Dear Marta,

Two quantities can be read off your exposure series on the Zn$_4$O carboxylate resist: the rate constant $k$ at which dose converts ligands, and the fraction $p$ of converted ligands that build the network. Infrared absorbance fixes $k$, and the gel dose then fixes $p$.

\section*{The problem}

The readings below are made up for this exercise and rounded as data are. $A$ is the baseline-corrected absorbance of the carboxylate band before development, and $D$ is the incident dose.

\begin{center}
\begin{tabular}{ll}
\hline
Dose $D$ (mJ/cm$^2$) & Absorbance $A$ \\
\hline
0 & $A_0 = 0.500$ \\
$D_1 = 40$ & $A_1 = 0.226$ \\
$D_2 = 80$ & $A_2 = 0.101$ \\
\hline
\end{tabular}
\end{center}

Each absorbance has a standard error $\sigma_A = 0.002$, rounding included. An insoluble residue first appears at $D_g = 14.5$ mJ/cm$^2$, with a standard error $\sigma_g = 0.5$ mJ/cm$^2$. The four errors are independent, and the ratios of the dose settings are taken as free of error. Find $k$, $p$, their standard errors and the correlation between them.

\section*{The model}

Charge balance gives the number of ligands. Four Zn$^{2+}$ ions and one O$^{2-}$ ion leave a charge of $+6$, which $f = 6$ singly charged carboxylates compensate.

I use four premises.
\begin{enumerate}
\item Every ligand sees the same dose and is converted into a condensation site independently of the others, with probability
\begin{equation}
q(D) = 1 - e^{-kD}. \label{eq:q}
\end{equation}
\item The absorbance is proportional to the number of unconverted ligands, and the film loses no clusters before development.
\item Each site forms a network bond with probability $p$, the same at every dose. Its partner is a random site on another cluster, and finite molecules contain no loops.
\item The developer removes all finite molecules and leaves the network, so $D_g$ is the dose at which the network appears.
\end{enumerate}

To find that dose, follow a bond to a cluster. One ligand has been used to enter it. Each of the other $f-1$ carries a further bond with probability $pq$, so the mean number of onward bonds is
\begin{equation}
b = (f-1)\,p\,q. \label{eq:b}
\end{equation}
A randomly chosen cluster has $fpq$ bonds on average, and each generation beyond them is $b$ times as large as the one before. For $b<1$ the mean number of clusters in its molecule is therefore
\begin{equation}
S = 1 + fpq\sum_{n=0}^{\infty} b^n = 1 + \frac{fpq}{1-b}. \label{eq:S}
\end{equation}
This diverges as $b$ rises to 1, which marks the gel point. Setting $b=1$ in (\ref{eq:b}) and inserting (\ref{eq:q}) gives
\begin{equation}
D_g = -\frac{1}{k}\ln\!\left[1-\frac{1}{p(f-1)}\right], \qquad p(f-1)>1. \label{eq:gel}
\end{equation}
The condition ensures that the required conversion, $1/[p(f-1)]$, is below 1 and can be reached at a finite dose.

\section*{Inverting the data}

By the first two premises, $A(D) = A_0e^{-kD}$. Hence
\begin{equation}
k = \frac{L}{D_1}, \qquad L = \ln\frac{A_0}{A_1}. \label{eq:k}
\end{equation}
The readings give $L = 0.794$ and $k = 19.9$ cm$^2$/J.

I have kept $A_2$ out of this estimate so that it can test the exponential law. Since $D_2 = 2D_1$, the law requires $A_1^2 = A_0A_2$. The residual and its standard error are
\begin{equation}
r = \ln\frac{A_1^2}{A_0A_2}, \qquad
\sigma_r = \sigma_A\sqrt{\frac{1}{A_0^2}+\frac{4}{A_1^2}+\frac{1}{A_2^2}}. \label{eq:r}
\end{equation}
Here $r = 0.011$ and $\sigma_r = 0.027$. The residual lies within one standard error, so the third reading is compatible with the law.

Solving (\ref{eq:gel}) for $p$ gives
\begin{equation}
p = \frac{1}{(f-1)\left(1-e^{-x}\right)}, \qquad x = kD_g = L\,\frac{D_g}{D_1}. \label{eq:p}
\end{equation}
With $x = 0.288$, the conversion at the gel point is $0.250$ and $p = 0.800$.

The result must also satisfy $p\le 1$, because $p$ is a fraction. By (\ref{eq:gel}), the gel dose at this $k$ then cannot lie below
\begin{equation}
D_{\min} = -\frac{1}{k}\ln\!\left(1-\frac{1}{f-1}\right) = 11.2\ \mathrm{mJ/cm^2}. \label{eq:min}
\end{equation}
Your gel dose lies above this bound.

\section*{How the errors carry through}

For small errors I keep first-order terms. Equation (\ref{eq:k}) gives
\begin{equation}
\frac{\delta k}{k} = \frac{1}{L}\left(\frac{\delta A_0}{A_0}-\frac{\delta A_1}{A_1}\right),
\end{equation}
and, the two errors being independent,
\begin{equation}
s_k \equiv \frac{\sigma_k}{k} = \frac{\sigma_A}{L}\sqrt{\frac{1}{A_0^2}+\frac{1}{A_1^2}}. \label{eq:sk}
\end{equation}

For $p$, differentiate the logarithm of (\ref{eq:p}):
\begin{equation}
\frac{d\ln p}{dx} = -\frac{e^{-x}}{1-e^{-x}} = -\frac{1}{e^x-1}.
\end{equation}
Since $\delta x = x(\delta k/k+\delta D_g/D_g)$,
\begin{equation}
\frac{\delta p}{p} = -g\left(\frac{\delta k}{k}+\frac{\delta D_g}{D_g}\right), \qquad g = \frac{x}{e^x-1}. \label{eq:dp}
\end{equation}
The errors of $k$ and $D_g$ come from separate readings. With $s_g=\sigma_g/D_g$, they combine to
\begin{equation}
\frac{\sigma_p}{p} = g\sqrt{s_k^2+s_g^2}. \label{eq:sp}
\end{equation}
Because $e^x-1>x$ for $x>0$, the factor $g$ is below 1: the relative error of $p$ is smaller than that of the product $kD_g$. Here $g = 0.863$, $s_k = 1.2\%$ and $s_g = 3.4\%$.

An overestimate of $k$ lowers the inferred $p$. Multiplying (\ref{eq:dp}) by $\delta k/k$ and averaging gives the covariance $-g\,kp\,s_k^2$, so the correlation coefficient is
\begin{equation}
\rho = -\frac{s_k}{\sqrt{s_k^2+s_g^2}} = -0.33. \label{eq:rho}
\end{equation}

As a check on the first-order step, put $D_g-\sigma_g$ and $D_g+\sigma_g$ directly into (\ref{eq:p}) at fixed $k$. They give $p = 0.824$ and $p = 0.777$. Half their difference agrees with $g\,p\,s_g$ to within 1\%.

The exact inversion (\ref{eq:p}) is compared here with its first-order expansion about your reading $D_g = 14.5$ mJ/cm$^2$, as the gel dose varies with $k$ held at 19.9 cm$^2$/J. Between the vertical lines, one standard error either side of the reading, the two nearly coincide. Farther out the exact $p$ lies above the straight line on both sides.

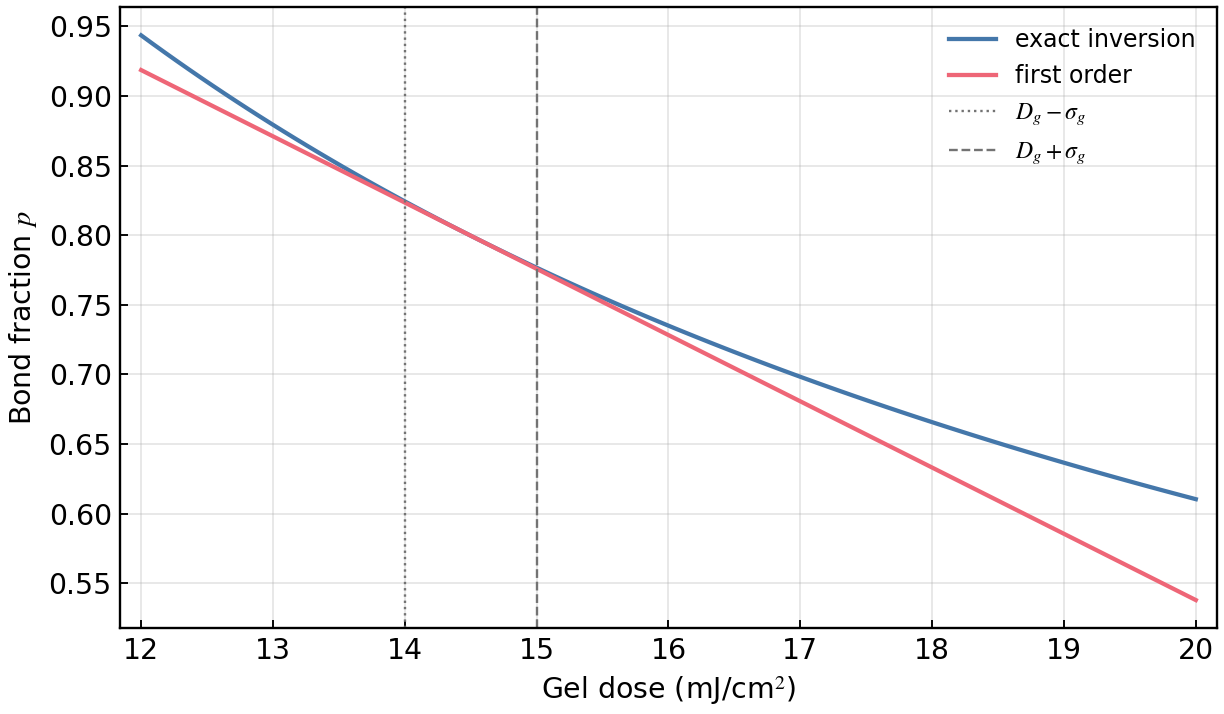

An error in the dose scale acts differently. If every true dose is $\lambda$ times the indicated one, (\ref{eq:k}) turns $k$ into $k/\lambda$, while the ratio $D_g/D_1$ in (\ref{eq:p}) is unchanged. So $p$ needs no absolute dose calibration, but $k$ does. An independent relative scale error $s_\lambda$ adds $s_\lambda^2$ to the relative variance of $k$ and nothing to that of $p$.

\section*{Answer}

With the dose scale taken as correct,
\begin{equation}
k = (19.9\pm 0.2)\ \mathrm{cm^2/J}, \qquad
p = 0.80\pm 0.03, \qquad \rho = -0.33.
\end{equation}

The gel dose supplies $89\%$ of the variance of $p$, so that is the reading to improve. Halving $\sigma_g$, with all else unchanged, would reduce $\sigma_p$ from $0.025$ to $0.015$.

Yours,

Tomas